Mulliken electronegativity of an orbital: two derivations

1. Conventions and result

Nuclei are fixed and there is no magnetic field. A free electron at rest far from the atom has zero energy. The electronegativity χ is an energy, signed so that the atom of larger χ gains electrons.

Let E(+), E(0), E(−) be the ground-level energies of cation, neutral atom and anion. The ionisation energy and the electron affinity are

I = E(+) − E(0),  A = E(0) − E(−).  (1)

A is positive for a bound anion.

The atom bonds through one real, normalised orbital h. Its other electrons are paired in fixed orbitals orthogonal to h. Putting n = 0, 1, 2 electrons into h gives the valence states of cation, neutral atom and anion. There are four such states: one empty, two singly occupied, one doubly occupied. Their energies W(+), W(0), W(−) are expectation values of the atomic Hamiltonian. By time-reversal symmetry the two spin states with n = 1 share the energy W(0).

The promotion energy is the height of a valence state above the ground level of the same charge:

P(+) = W(+) − E(+),  P(0) = W(0) − E(0),  P(−) = W(−) − E(−).  (2)

By the variational principle none of the three is negative. The ionisation energy and the affinity of the orbital follow from (1) and (2):

I_v = W(+) − W(0) = I + P(+) − P(0),
A_v = W(0) − W(−) = A + P(0) − P(−).  (3)

Their difference is

U = I_v − A_v = I − A + P(+) + P(−) − 2P(0).  (4)

U is the energy needed to move an electron between two like, distant atoms in their neutral valence states. U/2 is called the hardness of the orbital. We take U > 0.

The result to be derived is

χ = (I_v + A_v)/2 = (I + A)/2 + [P(+) − P(−)]/2.  (5)

The second equality follows from (3), since P(0) cancels in the sum. What has to be shown is that this quantity decides which way charge moves. Section 2 shows it from the wavefunction of a bond, section 3 from the statistics of a single atom.

2. First route: degenerate ionic structures in a bond

Premises. Atoms X and Y supply one orbital each, a on X and b on Y, and two electrons in all. The orbitals are orthonormal. Each atom has the valence-state energy that belongs to its occupation. The atoms interact in two ways. An electron passes between a and b with matrix element −t, where t > 0, wherever the other electron is. Net charges Q_X and Q_Y, in units of the elementary charge, add the energy C Q_X Q_Y, with C fixed by the bond length.

Step 1. The structures.

Two electrons in two orbitals form three singlets. Their spatial parts are

Φ₀ = [a(1)b(2) + b(1)a(2)]/√2  (covalent, X–Y),
Φ₁ = b(1)b(2)  (ionic, X⁺Y⁻),
Φ₂ = a(1)a(2)  (ionic, X⁻Y⁺).

Energies are measured from the diagonal energy of Φ₀. The triplet has that same energy and, by spin conservation, does not mix with the ionic structures.

Step 2. Energies of the ionic structures.

Go from Φ₀ to Φ₁ in five stages and add the energies.

(i) Return both neutral atoms to their ground levels: −P_X(0) − P_Y(0).
(ii) Ionise X: +I_X.
(iii) Attach the electron to Y: −A_Y.
(iv) Promote both ions to their valence states: +P_X(+) + P_Y(−).
(v) Let the two charges interact: −C.

The sum is

D₁ = [I_X + P_X(+) − P_X(0)] − [A_Y + P_Y(0) − P_Y(−)] − C.

The brackets are the orbital quantities (3). Exchanging X and Y gives the energy D₂ of Φ₂. Hence

D₁ = I_v(X) − A_v(Y) − C,
D₂ = I_v(Y) − A_v(X) − C.  (6)

Step 3. Degeneracy.

Set D₁ = D₂. The term C cancels. Collect the quantities of each atom on one side:

I_v(X) + A_v(X) = I_v(Y) + A_v(Y).  (7)

A condition on the pair has separated into one number for each atom. For a general pair write D₁ = D + δ and D₂ = D − δ, where

D = (U_X + U_Y)/2 − C,
δ = [I_v(X) + A_v(X)]/2 − [I_v(Y) + A_v(Y)]/2.  (8)

Step 4. The secular problem.

Either electron can make the hop that turns Φ₀ into a given ionic structure. Each hop contributes −t/√2, so the coupling is −√2 t. The two ionic structures differ in the orbitals of both electrons, so a single hop does not connect them. For the normalised state Ψ = c₀Φ₀ + c₁Φ₁ + c₂Φ₂ of energy E,

−√2 t (c₁ + c₂) = E c₀,
−√2 t c₀ + D₁c₁ = E c₁,
−√2 t c₀ + D₂c₂ = E c₂.  (9)

Take the lowest root. A trial function made of Φ₀ and one ionic structure gives a two-by-two problem with nonzero coupling, whose lower root lies below both diagonal elements. By the variational principle E therefore lies below 0, D₁ and D₂. This singlet is thus below the triplet, and D₁ − E and D₂ − E are both positive. The last two lines of (9) give

c₁ = √2 t c₀/(D₁ − E),  c₂ = √2 t c₀/(D₂ − E).  (10)

Here c₀ ≠ 0, since otherwise Ψ would vanish. The first line of (9) and the normalisation become

E = −2t² [1/(D₁ − E) + 1/(D₂ − E)],
1/c₀² = 1 + 2t² [1/(D₁ − E)² + 1/(D₂ − E)²].  (11)

Step 5. Polarity.

The population of a is c₀² + 2c₂². With c₀² + c₁² + c₂² = 1, the number of electrons gained by X is q = c₂² − c₁². Insert (10) and use

(D₁ − E)² − (D₂ − E)² = 4δ(D − E),
(D₁ − E)(D₂ − E) = (D − E)² − δ².

The result is

q = 8t² c₀² (D − E) δ / [(D − E)² − δ²]².  (12)

D − E is the mean of two positive numbers, so every factor multiplying δ is positive. Hence q has the sign of δ for any t > 0 and any C. The bond is nonpolar if and only if the ionic structures are degenerate, which is condition (7).

Step 6. The scale.

The sign of q orders atoms by I_v + A_v, but any increasing function of that sum gives the same order. To fix a scale, give each electron on X an extra potential energy v. Define χ_X − χ_Y as the value of v that makes the bond nonpolar.

Relative to Φ₀, the structure Φ₁ has one electron fewer on X and Φ₂ has one more. So D₁ becomes D₁ − v and D₂ becomes D₂ + v. This leaves D unchanged and turns δ into δ − v. By (12) the polarity vanishes at v = δ, so

χ_X − χ_Y = δ.  (13)

By (8), χ equals (I_v + A_v)/2 plus a constant common to all atoms. Choose the constant to be zero and insert the brackets of step 2:

χ = (I_v + A_v)/2 = (I + A)/2 + [P(+) − P(−)]/2.

This is (5).

Step 7. Small differences.

At δ = 0, (11) reduces to E(E − D) = 4t². With S = √(D² + 16t²), the lowest root is E = (D − S)/2. Then D − E = (S + D)/2 and c₀² = (S + D)/(2S). Equations (11) are even in δ, so to first order in δ equation (12) gives

q = 32t² (χ_X − χ_Y) / [S(S + D)²].  (14)

The electronegativities set the direction of the transfer. Its amount also depends on t and, through D, on C and the two hardnesses.

3. Second route: chemical potential of the neutral atom

Premises. A single atom exchanges electrons with a reservoir of chemical potential μ and temperature T > 0. Write θ = k_B T. The atom has three levels, with n = 0, 1, 2 active electrons, energies W(+), W(0), W(−) and degeneracies g(+), g(0), g(−). The grand canonical distribution holds. No bond and no partner atom enter.

Definition. Let μ₀ be the chemical potential at which the atom is neutral on average. Define χ = −μ₀. An atom of large χ thus stays neutral against a reservoir whose electrons lie low in energy.

Step 1. Probabilities.

The three charge states have the probabilities

p(+) = g(+) exp[−W(+)/θ] / Ξ,
p(0) = g(0) exp[−(W(0) − μ)/θ] / Ξ,
p(−) = g(−) exp[−(W(−) − 2μ)/θ] / Ξ,  (15)

where the grand partition function Ξ is the sum of the three numerators. The mean occupation is p(0) + 2p(−). Since the probabilities add up to 1, the mean number of excess electrons is

ν = ⟨n⟩ − 1 = p(−) − p(+).  (16)

Step 2. Neutrality.

The atom is neutral when p(−) = p(+). Both Ξ and the neutral level drop out of this condition. Taking logarithms,

ln g(−) − [W(−) − 2μ₀]/θ = ln g(+) − W(+)/θ.

The equation is linear in μ₀ and has the single solution

−μ₀ = [W(+) − W(−)]/2 − (θ/2) ln[g(+)/g(−)].  (17)

The factor 1/2 arises because anion and cation differ by two electrons.

Step 3. Ground levels and valence states.

First let the three levels be the ground levels, so that W = E for each charge. By (1), E(+) − E(−) = I + A. Equation (17) then tends to (I + A)/2 as T → 0.

Now let them be the valence states. The empty orbital and the doubly occupied orbital are one state each, so g(+) = g(−) = 1 and the logarithm vanishes. By (2),

W(+) − W(−) = I + A + P(+) − P(−).

Therefore, at every T > 0,

χ = (I + A)/2 + [P(+) − P(−)]/2 = (I_v + A_v)/2.

This is (5), now with the zero of the scale fixed by the free electron at rest.

Step 4. The charging curve.

For the valence states g(0) = 2. Divide each numerator in (15) by that of one singly occupied state. The cation then has the weight exp[−(I_v + μ)/θ], the neutral atom the weight 2, and the anion the weight exp[(A_v + μ)/θ]. Put

I_v = χ + U/2,  A_v = χ − U/2,
x = (μ + χ)/θ,  y = exp(−U/2θ).

The three weights become y exp(−x), 2 and y exp(x). Equation (16) gives

ν = y sinh x / (1 + y cosh x),  (18)

dν/dx = y (y + cosh x)/(1 + y cosh x)² > 0.  (19)

So ν rises strictly from −1 to +1 as μ increases, and it has the sign of μ + χ.

As T → 0 the largest weight takes all the probability. The atom is then a cation for μ < −I_v, neutral for −I_v < μ < −A_v, and an anion for μ > −A_v. The neutral plateau has width U and midpoint −χ. At T = 0 neutrality holds across the whole plateau; the limit from T > 0 selects the midpoint.

Step 5. Two atoms.

Let X and Y share one reservoir without interacting. Choose μ so that the pair is neutral on average:

ν_X(μ) + ν_Y(μ) = 0.  (20)

By (19) the left side rises strictly from −2 to +2, so there is one root. Suppose χ_X > χ_Y. At μ = −χ_X we have ν_X = 0 and ν_Y < 0, so the sum is negative. At μ = −χ_Y we have ν_Y = 0 and ν_X > 0, so the sum is positive. The root lies between these two values, and there the gain of X, q = ν_X, is positive.

Exchanging the labels covers χ_X < χ_Y. For χ_X = χ_Y the root is μ = −χ_X and both atoms are neutral. Electrons thus move to the atom of larger χ, and the condition for no transfer is again (7).

Step 6. Small differences.

At x = 0 the slope (19) is y/(1 + y). To first order in μ + χ,

ν = (μ + χ)/K,  K = θ [1 + exp(U/2θ)].

Equation (20) then requires μ + χ_X = K_X q and μ + χ_Y = −K_Y q. Subtraction removes μ:

q = (χ_X − χ_Y)/(K_X + K_Y).  (21)

As in (14), the transfer is proportional to the difference of electronegativities. Here its coefficient depends on the temperature and the two hardnesses.

4. Promotion energies of a halogen shell

Model. The neutral atom has the valence shell s²p⁵, as in chlorine, bromine and iodine. The same radial orbitals serve for all three charges. The anion s²p⁶ is a closed shell with a single state. Measure energies from it, so that E(−) = W(−) = 0 and P(−) = 0. The neutral atom is one hole in this shell and the cation is two holes.

A p hole costs the energy ε and an s hole ε + Δ, with Δ > 0. By particle–hole conjugation, two holes repel with the same Coulomb integrals as two electrons, and the spin–orbit term changes sign. A p hole thus has the extra energy −ζ ℓ·s, with ζ > 0 and its orbital and spin angular momenta in units of ħ.

Write (ij|kl) for the Coulomb energy between the orbital products ij and kl, and let x, y, z here label the real p orbitals. In terms of the positive Slater–Condon parameters F₀, F₂, G₁, with one F₀ taken for the whole shell,

(ss|ss) = (ss|zz) = F₀,  (sz|sz) = G₁,
(zz|zz) = F₀ + 4F₂,  (xx|zz) = F₀ − 2F₂,  (xz|xz) = 3F₂.  (22)

Ground level of the neutral atom. The product ℓ·s equals 1/2 for j = 3/2 and −1 for j = 1/2. The hole has spin–orbit energies −ζ/2 and +ζ, so

E(0) = ε − ζ/2.  (23)

Ground level of the cation. Two holes in different real p orbitals have the repulsion (xx|zz) ∓ (xz|xz). This is F₀ − 5F₂ for the triplet ³P and F₀ + F₂ for the singlet ¹D. Each term has a level with total angular momentum J = 2, and spin–orbit coupling mixes the two.

In the ³P state with M_J = 2 the holes have m_ℓ = 1 and 0 with both spins up, so the diagonal spin–orbit energy is −ζ/2. In the singlet it is zero. For F₂ = 0 the two eigenvalues must be sums of one-hole energies, namely −ζ and +ζ/2. Their product, −ζ²/2, is the determinant of the spin–orbit matrix, so the off-diagonal element has the square ζ²/2. Measured from 2ε + F₀, the J = 2 energies λ obey

(−5F₂ − ζ/2 − λ)(F₂ − λ) = ζ²/2.

We take parameters for which the lower root is the ground level of the cation:

E(+) = 2ε + F₀ + λ,
λ = −2F₂ − ζ/4 − √[(3F₂ + ζ/4)² + ζ²/2].  (24)

By (1),

I = ε + F₀ + λ + ζ/2,  A = ε − ζ/2.  (25)

Valence states. Let z be the bond axis and take

h = √σ s + √(1 − σ) p_z,  0 ≤ σ ≤ 1.

The number σ is the s character; σ = 0 is the pure p valence state. The hybrid orthogonal to h is filled, and so are p_x and p_y. All holes are therefore in h. The orbital angular momentum has zero expectation value in a real orbital, so the spin–orbit term contributes nothing. Each hole costs ε + σΔ, and

W(0) = ε + σΔ,  W(+) = 2(ε + σΔ) + (hh|hh).  (26)

By (3) and (4), U = (hh|hh). The density of the hybrid is

h² = σ s² + (1 − σ) p_z² + 2√[σ(1 − σ)] s p_z.

The last term is odd under inversion and has no Coulomb energy with the first two. With (22),

U = σ²F₀ + (1 − σ)²(F₀ + 4F₂) + 2σ(1 − σ)F₀ + 4σ(1 − σ)G₁
  = F₀ + 4F₂(1 − σ)² + 4G₁σ(1 − σ).  (27)

Promotion energies. Subtract (23) and (24) from (26):

P(0) = σΔ + ζ/2,
P(+) = 2σΔ + 4F₂(1 − σ)² + 4G₁σ(1 − σ) − λ.  (28)

For the pure p state, P(+) = 4F₂ − λ, which is positive and reduces to 9F₂ at ζ = 0. The correction in (5) is therefore present without any hybridisation: the cation that the bond needs has both holes in one orbital, while the ground level of the free cation lies lower.

Dependence on s character. Insert (25) and (28) into (5):

χ(σ) = ε + F₀/2 + 2F₂ + κ₁σ − κ₂σ²,
κ₁ = Δ + 2G₁ − 4F₂,  κ₂ = 2G₁ − 2F₂.  (29)

The root λ has cancelled between (I + A)/2 and P(+)/2, so χ(σ) does not contain ζ.

The slope dχ/dσ = κ₁ − 2κ₂σ is linear in σ. It is positive throughout 0 ≤ σ ≤ 1 if and only if it is positive at both ends:

Δ + 2G₁ > 4F₂  and  Δ > 2G₁.  (30)

Under these conditions χ rises with s character. The term Δ in the slope has a direct origin: raising σ moves both holes of the cation into the more costly s orbital, while the anion does not change. For Δ < 2G₁ the change in hole repulsion outweighs this near σ = 1, and χ falls there.

5. Three model halogens

Take three model atoms M1, M2, M3 with the shell of section 4. All six parameters of each are assumed. The results belong to the models, not to chlorine, bromine or iodine.

Assumed parameters in eV, in the order M1, M2, M3:

ε:  3.6, 3.5, 3.4
Δ:  12, 11, 10
F₀:  10.5, 9.5, 8.5
F₂:  0.25, 0.22, 0.20
G₁:  2.0, 1.8, 1.6
ζ:  0.1, 0.3, 0.6

For each set, diagonalising the Hamiltonian among all 28 two-hole states confirms that (24) is the lowest level.

Ground-level quantities in eV, from (25):

I:  12.85, 11.87, 10.79
A:  3.55, 3.35, 3.10
(I + A)/2:  8.20, 7.61, 6.94

Pure p valence states in eV, from (28), (3) and (5):

P(0):  0.05, 0.15, 0.30
P(+):  2.30, 2.16, 2.21
I_v:  15.10, 13.88, 12.70
A_v:  3.60, 3.50, 3.40
χ:  9.35, 8.69, 8.05

Hybrids in eV, from (29):

χ(1/4):  12.88, 11.92, 10.97
χ(1):  20.85, 19.25, 17.65

All three sets satisfy (30). For the pure p states χ falls from M1 to M3.

First route. Take X = M1 and Y = M3, both with pure p orbitals, so that δ = 1.30 eV. Assume t = 2 eV and C = 6 eV. Equation (6) puts X⁺Y⁻ at D₁ = 5.70 eV and X⁻Y⁺ at D₂ = 3.10 eV. The lowest root of (11) is E = -2.43 eV. By (12), X gains q = 0.102 electron; the first-order formula (14) gives 0.0996.

Second route. For the same pair, solve (20) with (18). At an assumed θ = 1 eV the gain is q = 0.00345, and at an assumed θ = 2 eV it is q = 0.0221. The amounts differ from each other and from that of the first route. The direction is the same in all three cases.

Cancelling the polarity. Keep X pure p and give Y the s character σ. By (29) the electronegativities are equal when κ₁σ − κ₂σ² = δ, with κ₁ and κ₂ those of M3 and δ the pure p difference above. The root between 0 and 1 is

σ* = 2δ / [κ₁ + √(κ₁² − 4κ₂δ)] = 0.107.  (31)

At σ* both ionic structures lie at 4.63 eV, and both routes give q = 0. The orbital ionisation energies are still unequal, 15.10 eV for X and 14.23 eV for Y; the affinities make up the difference in (7). For σ > σ* the polarity is reversed. In this model the direction of transfer thus depends on the orbitals used as well as on the atoms.

The three curves of the gain q of X against the s character of Y differ widely in slope, but all change sign at σ* = 0.107, where χ_X = χ_Y. Here X is M1 with a pure p orbital and Y is M3. The first route is evaluated from (11) and (12) with t = 2 eV and C = 6 eV, the second from (18) and (20) at θ = 1 eV and θ = 2 eV.

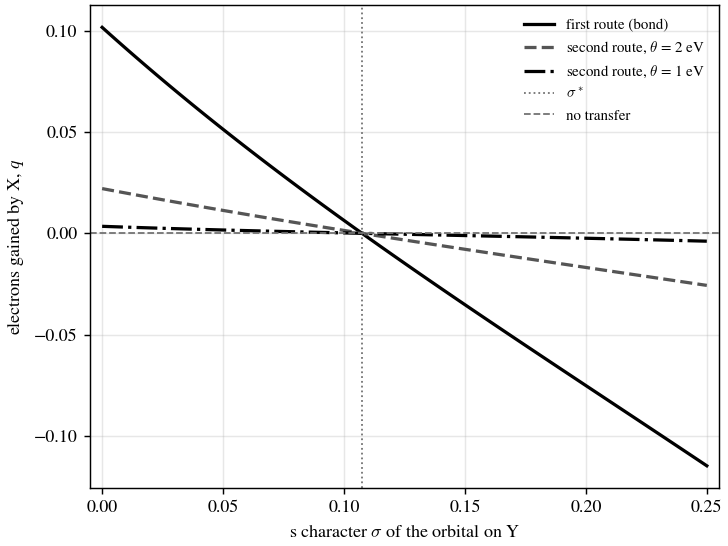

6. What each route assumes

Both routes.

• Each atom has one active orbital, holding 0, 1 or 2 electrons. The other electrons stay paired in fixed orbitals.
• The energies W(+), W(0), W(−) are properties of the atom and the chosen orbital. They do not depend on the partner.
• The orbital is an input. Neither route determines σ.

First route.

• The bond is in its ground state within the space of the three structures, with t > 0. No reservoir and no temperature enter.
• The two orbitals are orthonormal, and polarity is measured by their populations. This gives q = c₂² − c₁².
• Both ionic structures have the same interatomic energy −C. With different values −C₁ and −C₂ in (6), degeneracy would require χ_X − χ_Y = (C₁ − C₂)/2, which involves a property of the pair.
• Both ionic structures couple equally to the covalent one. With different positive couplings t₁ and t₂ in (10), the nonpolar condition would be t₁/(D₁ − E) = t₂/(D₂ − E), which D₁ = D₂ does not satisfy.
• The scale is defined by the compensating potential energy v. The route yields differences of χ, and the zero is a convention.

Second route.

• The atom is in grand canonical equilibrium at T > 0, and its charge is an ensemble mean. No energy is assigned to a fractional occupation of a single state.
• The ensemble is restricted to the four valence states. Then g(+) = g(−), and χ is independent of T. For unequal degeneracies (17) keeps a term proportional to T.
• χ is defined as −μ at neutrality. This fixes both the factor 1/2 and the zero.
• Two atoms are coupled through their common μ and in no other way. Neither t nor C enters, so the route yields no bond energy.

The rise of χ with s character.

• Equation (5) alone gives dχ/dσ = (1/2) d[P(+) − P(−)]/dσ and leaves the sign open.
• The positive sign follows from the halogen shell of section 4, with fixed radial orbitals, a closed-shell anion and one common F₀, under the inequalities (30).

The two routes give the same χ because each reduces to a balance between removing an electron from the orbital and adding one to it, and W(0) cancels from that balance. They give different amounts of transfer, (14) and (21), because the first moves charge by hopping and the second by thermal occupation.